# Natural expansion of a two-electron wavefunction and its recovery from radial moments

## Statement

Hartree atomic units are used. A two-electron state is taken as a normalised spin function times a real, normalised spatial function $\Psi(\mathbf r_1,\mathbf r_2)$. The one-particle density matrix $\gamma$ has trace 2 over space and spin. Its eigenfunctions are the natural spin orbitals, and its eigenvalues are their occupations.

**Singlet.** If $\Psi$ is symmetric, real orthonormal natural orbitals $\phi_k$ can be chosen such that

$$\Psi(\mathbf r_1,\mathbf r_2)=\sum_k c_k\,\phi_k(\mathbf r_1)\phi_k(\mathbf r_2),\qquad n_k=c_k^2,\qquad \sum_k n_k=1. \tag{1}$$

The $c_k$ are real and may have either sign. Each of the spin orbitals $\phi_k\alpha$ and $\phi_k\beta$ has occupation $n_k$.

**Triplet.** If $\Psi$ is antisymmetric, the occupied natural orbitals form pairs $u_k,v_k$, with

$$\Psi=\sum_k\frac{d_k}{\sqrt2}\left[u_k(\mathbf r_1)v_k(\mathbf r_2)-v_k(\mathbf r_1)u_k(\mathbf r_2)\right],\qquad \sum_k d_k^2=1. \tag{2}$$

For spin projection $M_S=1$, both $u_k\alpha$ and $v_k\alpha$ have occupation $d_k^2$. For $M_S=0$, each of the four spin orbitals of a pair has occupation $d_k^2/2$.

**Averages.** For a singlet and a real function $f$ whose averages exist, with $f_{jk}=\langle\phi_j|f|\phi_k\rangle$,

$$\langle f(\mathbf r_1)\rangle=\sum_k n_kf_{kk},\qquad \langle f(\mathbf r_1)f(\mathbf r_2)\rangle=\sum_{j,k}c_jc_k\,f_{jk}^2. \tag{3}$$

One-electron averages are thus independent of the signs of the $c_k$, whereas pair averages contain their relative signs.

## The inverse problem for Li⁺

**Model.** The singlet of Li⁺ is assumed to consist of two radial configurations, built from the orbitals

$$\phi_1=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad \phi_2=\frac{3-2\zeta r}{\sqrt3}\,\phi_1,$$

$$\Psi=\frac{\phi_1(r_1)\phi_1(r_2)+t\,\phi_2(r_1)\phi_2(r_2)}{\sqrt{1+t^2}}. \tag{4}$$

The unknowns are the exponent $\zeta>0$ and the amplitude ratio $t=c_2/c_1$, with $|t|\le1$. Two abbreviations are used:

$$n=n_2=\frac{t^2}{1+t^2},\qquad q=c_1c_2=\frac{t}{1+t^2}.$$

All values inferred below belong to this model.

**Data.** The following moments were made for this exercise, as a calculation with the model would yield them, and rounded to four decimals. The product $r_1r_2$ is that of the two distances from the nucleus.

| Moment | Value | Unit |
|---|---|---|
| $m_1=\langle r_1\rangle$ | 0.5587 | bohr |
| $m_2=\langle r_1^2\rangle$ | 0.4165 | bohr² |
| $p=\langle r_1r_2\rangle$ | 0.3047 | bohr² |

Each entry differs from its unrounded value by at most $\varepsilon=$ 0.00005 in its own unit. The quantities sought are $\zeta$, $t$ and the occupations, with error bounds.

**Solution.** Form the two ratios

$$A=\frac{m_2}{m_1^2},\qquad B=\frac{p}{m_1^2}-1.$$

The one-electron moments determine the occupation through

$$n=\frac{3-\sqrt{9-6A}}{A}-\frac32,\qquad \frac43\le A\le\frac32. \tag{5}$$

If $n\le1/10$, the signed ratio $t$ is the unique root in $|t|\le1/3$ of

$$B=\frac{2t\,(3+2t+3t^2)}{(3+5t^2)^2}. \tag{6}$$

The exponent is then

$$\zeta=\frac{3/2+n}{m_1}. \tag{7}$$

To first order in $\varepsilon$, the error bound on $n$ from (5) tends to a nonzero limit as $t\to0$. The bound on $n$ from (6) is proportional to $|t|$ in that limit.

## Proof of the natural expansion

Regard $\Psi$ as the kernel of an operator,

$$(Cg)(\mathbf r)=\int\Psi(\mathbf r,\mathbf r')\,g(\mathbf r')\,d^3r'.$$

Because $\Psi$ is square integrable, $C$ is a Hilbert–Schmidt operator and hence compact. With the real spin function $\chi$, the density matrix is

$$\gamma(\mathbf r\sigma,\mathbf r'\sigma')=2\sum_{\sigma_2}\chi(\sigma,\sigma_2)\chi(\sigma',\sigma_2)\int\Psi(\mathbf r,\mathbf r_2)\Psi(\mathbf r',\mathbf r_2)\,d^3r_2 .$$

The integral is the kernel of $CC^{\mathsf T}$. For the singlet and for the $M_S=0$ triplet the spin sum is $\tfrac12\delta_{\sigma\sigma'}$, so each spin block of $\gamma$ equals $CC^{\mathsf T}$. For $M_S=1$ the $\alpha$ block is $2CC^{\mathsf T}$ and the other blocks vanish.

**Singlet.** Here $C$ is real and symmetric. The spectral theorem for compact self-adjoint operators gives real orthonormal eigenfunctions, $C\phi_k=c_k\phi_k$, and the expansion of the kernel in (1), convergent in the mean square. Since $CC^{\mathsf T}=C^2$, the same functions are natural orbitals, with $n_k=c_k^2$. Normalisation of $\Psi$ gives $\sum_kc_k^2=1$. Inserting (1) into the averages and using orthonormality gives (3).

The choice of orbitals matters when two nonzero amplitudes obey $c_j=-c_k$. The combinations $w_\pm=(\phi_j\pm\phi_k)/\sqrt2$ are then natural orbitals too. In them the term $\phi_j\phi_j-\phi_k\phi_k$ takes the off-diagonal form $w_+w_-+w_-w_+$. The orbitals in (1) are therefore specified as eigenfunctions of $C$.

**Triplet.** Here $C^{\mathsf T}=-C$. Let $u$ be a real normalised eigenfunction of $CC^{\mathsf T}$ with eigenvalue $\lambda^2>0$, and put $v=-Cu/\lambda$. This function is normalised. It is orthogonal to $u$, because antisymmetry makes $\langle u|C|u\rangle$ vanish. Furthermore

$$Cu=-\lambda v,\qquad Cv=\lambda u,\qquad CC^{\mathsf T}v=\lambda^2v.$$

The plane spanned by $u$ and $v$ is invariant under $C$, and by antisymmetry so is its orthogonal complement. Repeating the construction in the complement exhausts the nonzero eigenvalues. Each plane contributes $\lambda(uv-vu)$ to the kernel. Setting $d=\sqrt2\,\lambda$ gives (2), and the spin blocks found above give the stated occupations.

## Moments of the model

Put $x=\zeta r$. The radial probability density of $\phi_1$ is $4x^2e^{-2x}$, and

$$\int_0^\infty x^l\,4x^2e^{-2x}\,dx=\frac{(l+2)!}{2^{\,l+1}}.$$

For $l=-1,0,1,2,3,4$ this equals $1,\,1,\,\tfrac32,\,3,\,\tfrac{15}2,\,\tfrac{45}2$. It follows that $\langle\phi_1|\phi_2\rangle=(3-3)/\sqrt3=0$ and $\langle\phi_2|\phi_2\rangle=(9-18+12)/3=1$. Hence (4) already has the form (1), and $\phi_1,\phi_2$ are its natural orbitals.

The same integrals give

$$x_{11}=\tfrac32,\qquad x_{22}=\tfrac52,\qquad x_{12}=-\tfrac{\sqrt3}{2},\qquad (x^2)_{11}=3,\qquad (x^2)_{22}=9.$$

With $n_1=1-n$, equation (3) becomes

$$m_1=\frac{3/2+n}{\zeta},\qquad m_2=\frac{3+6n}{\zeta^2},\qquad p=\frac{9/4+4n+3q/2}{\zeta^2}. \tag{8}$$

The first of these relations is (7).

## Proof of the inversion

**One-electron moments.** The exponent cancels from $A$:

$$A(n)=\frac{12(1+2n)}{(3+2n)^2},\qquad A'(n)=\frac{24(1-2n)}{(3+2n)^3}. \tag{9}$$

On $0\le n\le\tfrac12$ the function $A$ rises monotonically from $\tfrac43$ to $\tfrac32$. With $y=3+2n$, equation (9) reads $Ay^2-12y+24=0$. The root in $3\le y\le4$ is the smaller one, $y=(6-2\sqrt{9-6A})/A$, which proves (5). The states with ratios $t$ and $-t$ share the same $\gamma$, so no further one-electron datum can separate them.

**Pair moment.** From (8) and $q^2=n(1-n)$, the covariance of the two distances is

$$p-m_1^2=\frac{q\,(q+3/2)}{\zeta^2}.$$

Since $|q|\le\tfrac12$, the covariance has the sign of $t$. Dividing by $m_1^2$ and expressing $q$ and $n$ through $t$ gives (6). Its derivative is

$$B'(t)=\frac{2\,(9+12t-18t^2-20t^3-15t^4)}{(3+5t^2)^3}. \tag{10}$$

For $|t|\le\tfrac13$ the bracket in the numerator is at least $9-4-2-\tfrac{20}{27}-\tfrac{5}{27}=\tfrac{56}{27}>0$. Thus $B$ increases strictly on this interval, which corresponds to $n\le1/10$, and the root there is unique.

**Values.** The data give $A=$ 1.33431 and $B=$ -0.02385. Equation (5) yields the estimate $n_A=$ 0.00110, which is below $1/10$, so (6) applies.

The root of (6) is $t=$ -0.03679. The amplitudes are $c_1=$ 0.99932 and $c_2=$ -0.03677, and the second estimate of the occupation is $n_B=c_2^2=$ 0.001352. Equation (7), evaluated with $n_B$, gives $\zeta=$ 2.68722 bohr⁻¹. The negative sign of $t$ expresses that the two distances from the nucleus are anticorrelated.

## Propagation of the errors

Let $\delta$ denote an error and $\Delta$ its largest magnitude to first order in $\varepsilon$. The three data errors range independently between $-\varepsilon$ and $\varepsilon$, and no probability distribution is assumed. Logarithmic differentiation of the two ratios gives

$$\frac{\delta A}{A}=\frac{\delta m_2}{m_2}-2\frac{\delta m_1}{m_1},\qquad \frac{\delta B}{1+B}=\frac{\delta p}{p}-2\frac{\delta m_1}{m_1}.$$

**Occupation and amplitude ratio.** Use $\delta n_A=\delta A/A'$ and $\delta t=\delta B/B'$, and choose the signs of the data errors so that their contributions add. With $\kappa=(1+B)/B'$,

$$\Delta n_A=\frac{A}{A'}\,\varepsilon\left(\frac1{m_2}+\frac2{m_1}\right), \tag{11}$$

$$\Delta t=\kappa\,\varepsilon\left(\frac1p+\frac2{m_1}\right),\qquad \Delta n_B=\frac{2|t|}{(1+t^2)^2}\,\Delta t. \tag{12}$$

Here $A'$ is evaluated at $n_A$ and $B'$ at the inferred $t$.

**Exponent.** The datum $m_1$ enters (7) both directly and through $t$, so its two contributions must be combined before magnitudes are taken. Any nonzero quantity of the form $X=\zeta F(t)$ equals $(3/2+n)F(t)/m_1$. Therefore

$$\frac{\delta X}{X}=g\,\frac{\delta p}{p}-(1+2g)\frac{\delta m_1}{m_1},\qquad g=\kappa\,\frac{d}{dt}\ln\left|\left(\tfrac32+n\right)F\right|,$$

$$\Delta X=|X|\,\varepsilon\left(\frac{|g|}{p}+\frac{|1+2g|}{m_1}\right). \tag{13}$$

For the exponent, $F=1$ and $g=g_\zeta=2\kappa t/[(1+t^2)^2(3/2+n)]$, which equals −0.0760.

| Quantity | Data used | Value | First-order bound |
|---|---|---|---|
| $n_A$ | $m_1,m_2$ | 0.00110 | 0.00045 |
| $t$ | $m_1,p$ | -0.03679 | 0.00053 |
| $n_B$ | $m_1,p$ | 0.001352 | 0.000039 |
| $n_1=1-n_B$ | $m_1,p$ | 0.998648 | 0.000039 |
| $\zeta$ in bohr⁻¹ | $m_1,p$ | 2.68722 | 0.00024 |

Three data constrain two parameters, which provides a consistency test. The two estimates of $n$ differ by 0.00025, less than $\Delta n_A$.

**Bounds without linearisation.** Both inversions are monotonic, and each ratio is monotonic in its two data. The extreme values of $n_A$ and $t$ therefore occur at corners of the box of data errors. These corners place $n_A$ between 0.00065 and 0.00156, and $t$ between -0.03733 and -0.03626. The half-widths agree with (11) and (12) to within one per cent. The whole interval for $t$ is negative, so rounding leaves no doubt about the sign.

**Comparison of the two routes.** As $t\to0$, both $A/A'$ and $\kappa$ tend to $\tfrac32$. Equations (11) and (12) then give, to leading order in $t$,

$$\frac{\Delta n_B}{\Delta n_A}\simeq2|t|\,\frac{1/p+2/m_1}{1/m_2+2/m_1}.$$

This expression equals 0.0844, and the full ratio is 0.0868. The factor $|t|$ arises because $A-\tfrac43\simeq\tfrac89t^2$ is quadratic in the weak amplitude, while $B\simeq\tfrac23t$ is linear in it. With equally rounded data, the pair moment fixes the weak occupation more than ten times as tightly as the second one-electron moment does.

The curve of $A-\tfrac43$ is even in $t$ and nearly flat at the inferred value $t=$ -0.03679, whereas $B$ passes through zero with a finite slope and so fixes both the size and the sign of the weak amplitude. The two are plotted from (9) and (6) for $|t|\le\tfrac13$, together with their leading terms $\tfrac89t^2$ and $\tfrac23t$; neither depends on $\zeta$.

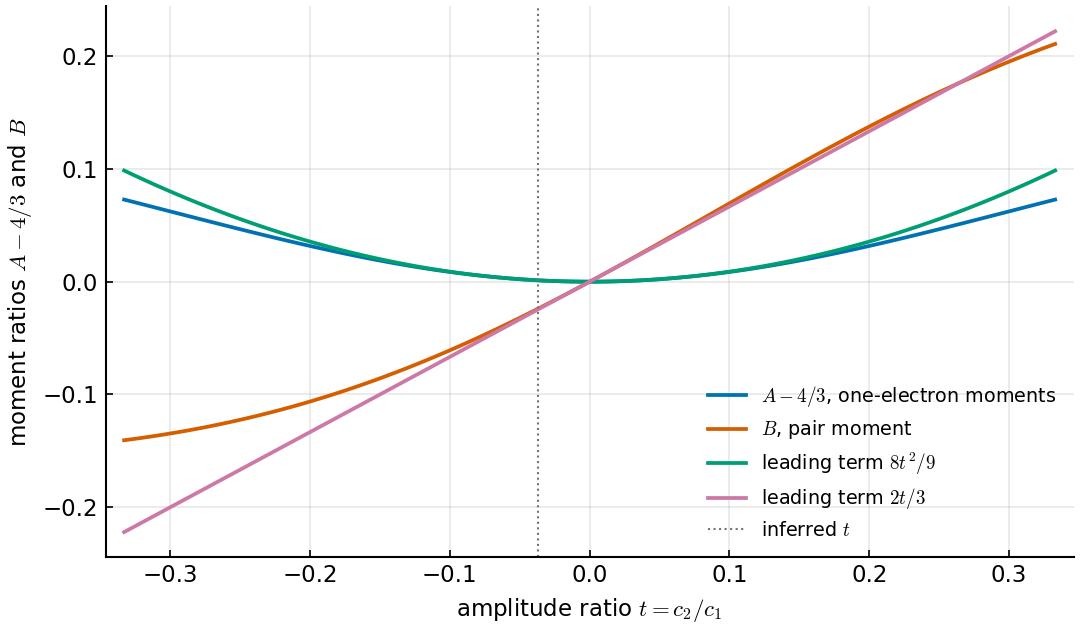

## Energy and the sign of the weak amplitude

Take the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z=3$, and let $h=-\tfrac12\nabla^2-Z/r$. Inserting (1) gives

$$E=2\sum_kn_kh_{kk}+\sum_{j,k}c_jc_kK_{jk},$$

$$K_{jk}=\iint\frac{\phi_j(\mathbf r_1)\phi_k(\mathbf r_1)\,\phi_j(\mathbf r_2)\phi_k(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

The radial integrals listed above give $h_{11}=\tfrac12\zeta^2-Z\zeta$ and $h_{22}=\tfrac76\zeta^2-Z\zeta$.

For spherical orbitals the angular average of $1/r_{12}$ is $1/r_>=\int_{r_>}^\infty s^{-2}\,ds$, where $r_>$ is the larger radius. Hence $K_{jk}=\zeta\int_0^\infty Q_{jk}^2\,x^{-2}\,dx$, with $Q_{jk}(x)$ the integral of $\phi_j\phi_k$ over the sphere of radius $x/\zeta$:

$$Q_{11}=1-e^{-2x}(1+2x+2x^2),\qquad Q_{12}=\tfrac{4}{\sqrt3}\,x^3e^{-2x},$$

$$Q_{22}=1-e^{-2x}\left(1+2x+2x^2-\tfrac83x^3+\tfrac83x^4\right).$$

Integration yields $K_{11}=\tfrac58\zeta$, $K_{12}=\tfrac18\zeta$ and $K_{22}=\tfrac7{16}\zeta$, so that

$$E=\zeta^2\left(1+\tfrac43n\right)-\zeta\,(2Z-W),\qquad W=\tfrac58-\tfrac3{16}n+\tfrac14q. \tag{14}$$

At the inferred parameters $E=$ -7.2350 hartree.

For $0<n<\tfrac12$, any real singlet with the same $\gamma$ has an operator $C$ that commutes with $C^2$ and vanishes on its null space. It is therefore diagonal in $\phi_1,\phi_2$, with amplitudes $\pm\sqrt{n_k}$. Up to an overall sign there are two such states, with ratios $t$ and $-t$. Because $K_{12}>0$, the negative ratio has the lower energy. Minimising over real singlets at fixed $\gamma$ thus turns (14) into an explicit functional of the density matrix, with $q=-\sqrt{n(1-n)}$.

The data select this lower state. Its partner lies higher by $G=E(-t)-E(t)=-\zeta q/2$. Equation (13) applies to $G$ with $g=g_\zeta+\kappa(1-t^2)/[t(1+t^2)]$ and gives $G=$ 0.0494 ± 0.0007 hartree.

The energy was not used in the inversion, so its minimum provides a separate comparison. Setting the derivatives of (14) with respect to $\zeta$ and $t$ to zero gives

$$\zeta=\frac{2Z-W}{2\,(1+4n/3)},\qquad \frac{2t}{1-t^2}=-\frac{12}{64\zeta-9}.$$

The minimum lies at $\zeta=$ 2.68738 bohr⁻¹ and $t=$ -0.03676, both within the error bounds of the inferred values. Its three moments (8) each lie within $\varepsilon$ of the data. The data are therefore consistent with the lowest-energy state of the two-configuration model.